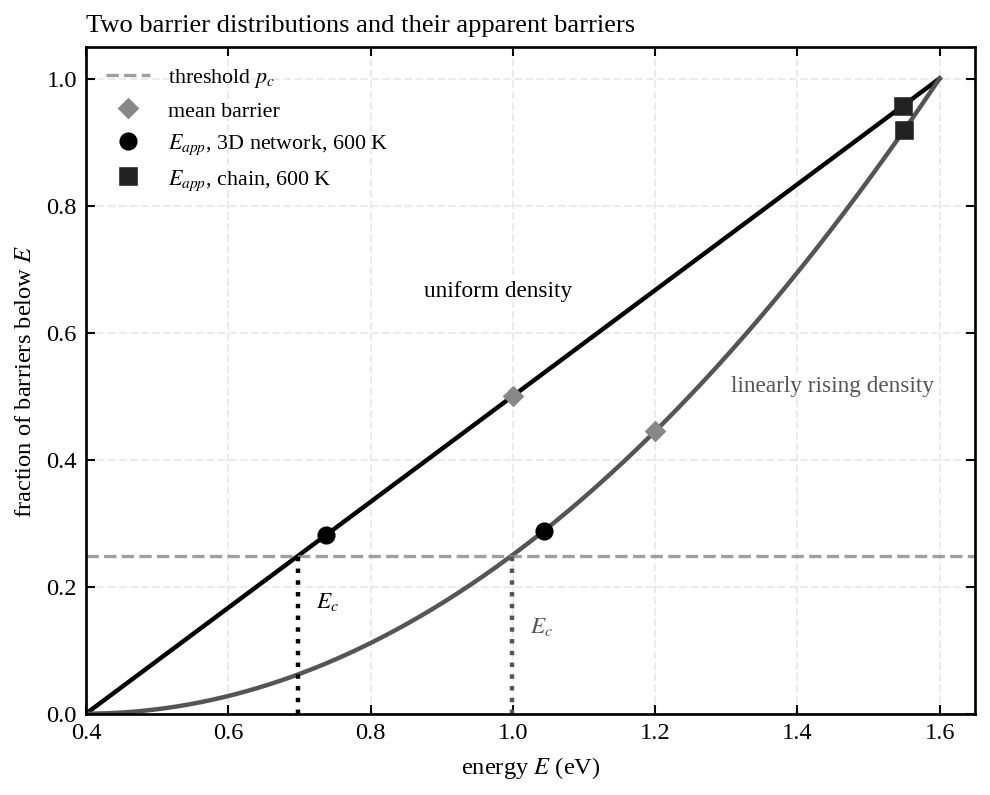

The graph plots the fraction of barriers below an energy $E$, from 0 to 1, against $E$ in eV. Two curves start together at the lower left, at 0.4 eV and fraction 0, and meet again at the upper right, at 1.6 eV and fraction 1. The black one, labelled "uniform density", is straight. The dark grey one, "linearly rising density", is a parabola that leaves the axis flat, steepens steadily and stays below the black line in between.

A dashed grey horizontal line, the threshold $p_c$, crosses the whole graph at a height of about 0.25. Where it meets each curve, a dotted vertical line drops to the energy axis, marked $E_c$. The black one lands at 0.70 eV, the grey one at 1.00 eV.

Each curve carries three markers. Going up the black line, they are a black circle at 0.74 eV, a grey diamond at 1.0 eV and a black square at 1.55 eV. On the grey curve the order is the same: circle at 1.04 eV, diamond at 1.2 eV, square at 1.55 eV. The diamonds are mean barriers. Circles and squares are apparent barriers at 600 K, $E_{app}=-d\ln D/d(1/kT)$, where $D$ is the diffusivity, $k$ Boltzmann's constant and $T$ the temperature. The two circles lie just above the dashed line, at almost equal heights. The two squares lie near the upper right corner, almost one above the other.

**What it means**

The model is a particle hopping between cages of equal energy, over barriers drawn independently from one of the two distributions. The circles were computed for finite periodic samples of a simple cubic network, the squares from the exact result for a long chain.

Draw a vertical cut at 0.85 eV, between the dotted lines, and call every bond with a barrier to its left open. The cut meets the black line at a height of about 0.38, above the dashed line. There, open bonds connect across the network and slower ones can be bypassed, so the low-temperature activation energy cannot exceed 0.85 eV. The same cut meets the grey curve at about 0.14, below the dashed line. Here open bonds form only finite islands and long-range diffusion must use slower ones, so the activation energy cannot be less than 0.85 eV.

One energy is thus an upper bound for one network and a lower bound for the other. Sliding the cut left tightens the first bound until the black line meets the dashed one; sliding it right tightens the second until the grey curve does. Cuts arriving from the opposite sides supply the missing bounds. Only the critical barrier $E_c$ is left on each curve: as $T\to0$, $-kT\ln D$ tends to it.

The circles show the same selection at 600 K. From one curve to the other they move sideways by about 0.3 eV, as far as $E_c$ moves, while the mean moves by only 0.2 eV. Their height hardly changes: the three-dimensional network selects a rank in the distribution, and the curve translates that rank into an energy.

The squares do the reverse, keeping their energy and changing their height. A chain offers no detour, so each barrier counts in proportion to the waiting time it causes, $e^{E/kT}$. This weight concentrates within a few $kT$ of the largest barrier, and both averages fall about one $kT$, or 0.05 eV, below 1.6 eV. The grey curve is steeper there, so the same distance from the top corresponds to a larger drop in rank.

The circles sit some 0.04 eV to the right of their dotted lines, by nearly the same amount on both curves. The shape of the graph suggests why. Measured horizontally, the gap between the curves widens from zero at the bottom to 0.3 eV almost exactly at the dashed line, then closes again towards the top. Where the gap is widest, the curves run parallel: near $E_c$, both networks have the same share of barriers per unit energy. At equal temperature, a similar excess is then plausible, although two points cannot establish a rule. Nor is its size a value for the infinite network, since the sample size also shifts the circles slightly.